Late-time dry-out of a disc joint by radial loss of volatile carrier

1. The joint and its two numbers

A layer of thermal grease fills the gap under a circular die of radius R = 10 mm. Low-molecular-weight silicone diffuses through the layer and leaves at the rim. We ask what fraction F(t) of it remains after time t, and how the service time depends on the radius.

The premises are these. The silicone starts at uniform concentration c₀. The die and the lid are impermeable, and the layer has constant thickness. Transport is Fickian with constant diffusivity D, and there is no bulk flow. At the rim the outward flux is k c, where c is the concentration just inside the grease and k is a transfer coefficient. The limit k → ∞ holds the rim at zero concentration.

The model grease has the assumed values D = 10⁻¹² m²/s and k = 10⁻⁸ m/s. All times below belong to this model. Service ends, by an assumed criterion, when F has fallen to f = 0.2.

Stop and predict: how many dimensionless groups control F?

The equation is linear, so c₀ cancels from F. With impermeable faces and a uniform start, nothing varies across the gap, so the thickness cancels too. Four quantities remain, D, k, R and t, built from length and time. They form two groups:

   τ = Dt/R²   and   B = kR/D.

Hence F = F(τ, B). For a rim at zero concentration B is infinite and F depends on τ alone. Any fixed remaining fraction is then reached at a fixed τ, so its time is proportional to R²/D. This scaling needs no late-time approximation.

2. Late times with the rim at zero

Let ρ = r/R and u = c/c₀. Then

   ∂u/∂τ = (1/ρ) ∂/∂ρ(ρ ∂u/∂ρ),   u(ρ, 0) = 1,   u(1, τ) = 0.

Separation gives the modes J₀(jₙρ) exp(−jₙ²τ), where jₙ is the nth positive zero of J₀. Two integrals fix their amplitudes:

   ∫₀¹ ρ J₀(jₙρ) dρ = J₁(jₙ)/jₙ,   ∫₀¹ ρ J₀(jₙρ)² dρ = J₁(jₙ)²/2.

The first divided by the second is the amplitude 2/(jₙJ₁(jₙ)). Averaging the mode over the disc multiplies this by 2J₁(jₙ)/jₙ. Therefore

   F = Σ (4/jₙ²) exp(−jₙ²τ).

Stop and predict: which term survives longest, and what does the next one add?

The smallest zero, j₁ = 2.405, gives the slowest decay. With j = j₁,

   F ≈ (4/j²) exp(−j²Dt/R²) (1 + q₂),
   q₂ = (j₁²/j₂²) exp[−(j₂² − j₁²)τ],   j₂ = 5.520.

The prefactor 4/j² is 0.692, not 1, because the faster modes carry the rest of the initial content. Dropping q₂ and solving F = f gives

   t_f = (R²/(D j²)) ln[4/(j² f)].

Restoring q₂ to first order lengthens this time by q₂R²/(Dj²). For our joint t_f = 248 days, and q₂ at that time is 0.095 percent.

3. Early times with the rim at zero

Stop and predict: at early times the centre is still full. With what power of t does the loss begin?

Take the Laplace transform in τ, with variable s and q = √s. For general B, the solution regular at the centre that meets the rim condition −∂u/∂ρ = Bu is

   ũ = (1/s) {1 − B I₀(qρ)/[q I₁(q) + B I₀(q)]}.

The disc average of I₀(qρ) is 2I₁(q)/q. Writing w = I₁(q)/I₀(q), the lost fraction L = 1 − F has the transform

   L̃ = 2Bw/[q³(qw + B)].

For B → ∞ this becomes 2w/q³. Early times correspond to large q. The relations I₀′ = I₁ and I₁′ = I₀ − I₁/q give

   w′ = 1 − w/q − w².

Since w → 1 at large q, insert w = 1 + a/q + b/q² and match powers. The result is a = −1/2 and b = −1/8. Inverting term by term,

   L = 4√(τ/π) − τ − τ^(3/2)/(3√π) + …

The square root is loss from a flat edge. The term −τ is the first effect of curvature: a ring farther in holds less silicone than one at the rim.

Now keep the first two terms and solve for the time at which a small fraction ℓ has gone:

   τ ≈ (πℓ²/16)(1 + πℓ/8).

The time is again proportional to R²/D, as the dimensional argument requires.

4. Where early meets late

Stop and predict: will the two descriptions meet near τ = 1?

Set the two-term early form equal to the one-term late form:

   1 − 4√(τ/π) + τ = (4/j²) exp(−j²τ).

The root between 0.05 and 0.15 is τ = 0.0954. The factor j² in the exponent makes the changeover come well before τ = 1. In our joint it falls at 110 days, with F near 0.40. Both forms have the same value there, so they share the same error: they lie 1.8 percent below the sum of the first five modes.

5. A rim that resists

With finite k the modes are J₀(μρ), and the rim condition becomes

   μ J₁(μ) = B J₀(μ).

The norm integral is now [J₀(μ)² + J₁(μ)²]/2. Repeating the steps of section 2 gives each mode the weight

   A = 4B²/[μ²(μ² + B²)].

Stop and predict: for large B, does the slowest decay rate rise or fall?

Near j, J₀(μ) ≈ −J₁(j)(μ − j). The rim condition then gives

   μ ≈ j(1 − 1/B),   μ² ≈ j²(1 − 2/B),   A ≈ (4/j²)(1 + 2/B).

The decay is slower and its prefactor larger. Both changes lengthen the service time:

   t_f ≈ (R²/D) {(1 + 2/B) ln[4/(j²f)]/j² + 2/(j²B)}.

Our joint has B = 100. The first-order formula gives 257.3 days, and the numerical root μ with its weight A gives 257.3 days. With the rim at zero the time was 248.3 days.

For small B, expand the Bessel functions of the slowest mode in powers of μ:

   (μ²/2)(1 − μ²/8) ≈ B(1 − μ²/4),   so   μ² ≈ 2B − B²/2.

Inserting this in A gives 1 with no term linear in B. Hence, for Dt ≫ R²,

   F ≈ exp[−(2k/R − k²/(2D)) t].

To leading order D has disappeared. Diffusion keeps the disc nearly uniform while the rim sets the pace, and the service time becomes (R/(2k)) ln(1/f), proportional to R instead of R²/D.

6. The crossover in B

Stop and predict: is the border between the two scalings at B = 1?

The mean residence time of the silicone answers this without a series. It equals t_m = ∫₀^∞ F dt. Let g(ρ) = ∫₀^∞ u dτ. Integrating the diffusion equation over all τ gives

   (1/ρ) d/dρ(ρ dg/dρ) = −1,   −g′(1) = B g(1).

The regular solution is g = (1 − ρ²)/4 + 1/(2B). Its disc average is 1/8 + 1/(2B), so

   t_m = R²/(8D) + R/(2k).

The diffusive and rim contributions add, and they are equal at B = 4. At fixed D and k this sets a crossover radius R_c = 4D/k, here 0.400 mm. The local exponent of the radius is

   d ln t_m/d ln R = 1 + B/(B + 4).

It runs from 1 for small discs to 2 for large ones, and is 3/2 at the crossover. For our joint it is 1.96, and t_m is 150 days.

R varies along the horizontal axis of the plot, which shows t_m and its two parts at fixed D = 10⁻¹² m²/s and k = 10⁻⁸ m/s. The parts cross at R_c, where t_m is twice either of them. For smaller discs t_m approaches the rim line, and for larger ones the steeper diffusive line.

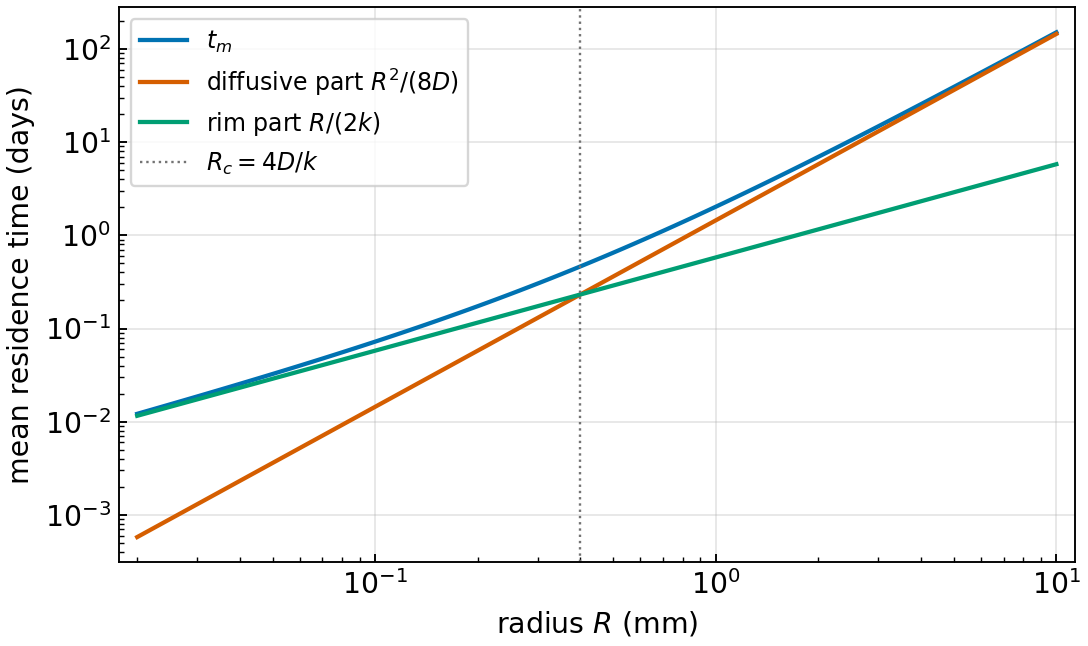

7. The rim at early times

Return to L̃ and let q exceed every other number, B included. Then w → 1 and L̃ ≈ 2B/q⁴ − 2B²/q⁵, so

   L ≈ 2Bτ − 8B²τ^(3/2)/(3√π).

The loss starts linearly, because the rim concentration has not yet dropped. Equating the leading term 2Bτ with 4√(τ/π) gives τ = 4/(πB²), or

   t = 4D/(πk²).

The radius has cancelled: at this stage the edge is effectively flat. For large B this crossover comes early, here at 3.54 hours.

Stop and predict: after it, does the lost fraction catch up with the zero-rim curve at once?

Expand L̃ in 1/B at fixed q. The first correction is −2w²/(Bq²), whose leading inverse is the constant −2/B. Thus, for 1/B² ≪ τ ≪ 1,

   L ≈ 4√(τ/π) − τ − 2/B.

To this order the loss stays behind by 2/B. The time to lose ℓ follows from the formula of section 3 with ℓ replaced by ℓ + 2/B. For ℓ = 0.1 it moves from 2.36 to 3.43 days. The relative shift is larger than that of the service time, since 2/B is compared here with a small loss.

8. One parameter at a time

Vary one quantity, hold the other three fixed, and read off the limit with its leading correction.

• t small: L ≈ (2kt/R)[1 − (4k/3)√(t/(πD))].
• t large: F ≈ A exp(−μ²Dt/R²). For B → ∞ this is (4/j²) exp(−j²Dt/R²), with relative correction q₂.
• D small: L ≈ 4√(Dt/π)/R − Dt/R² − 2D/(kR).
• D large: F ≈ exp[−(2k/R)t], with the rate lowered by k²/(2D).
• k small: the same exponential; when Dt ≫ R², its rate is reduced by the factor 1 − kR/(4D).
• k large: the zero-rim series, with each jₙ replaced by jₙ(1 − 1/B) and each weight multiplied by 1 + 2/B.
• R small: the same exponential as for small k, since B → 0.
• R large: L falls as 1/R. Its leading form is 2kt/R when k√(t/D) is small and 4√(Dt/π)/R when it is large.

Last prediction: double the radius of our joint at fixed D and k. By what factor does the mean residence time grow?

The diffusive part grows fourfold and the rim part twofold. Together they give a factor of 3.92. The full factor 4 belongs to the limit B → ∞, where every service time defined by a fixed remaining fraction scales as R²/D.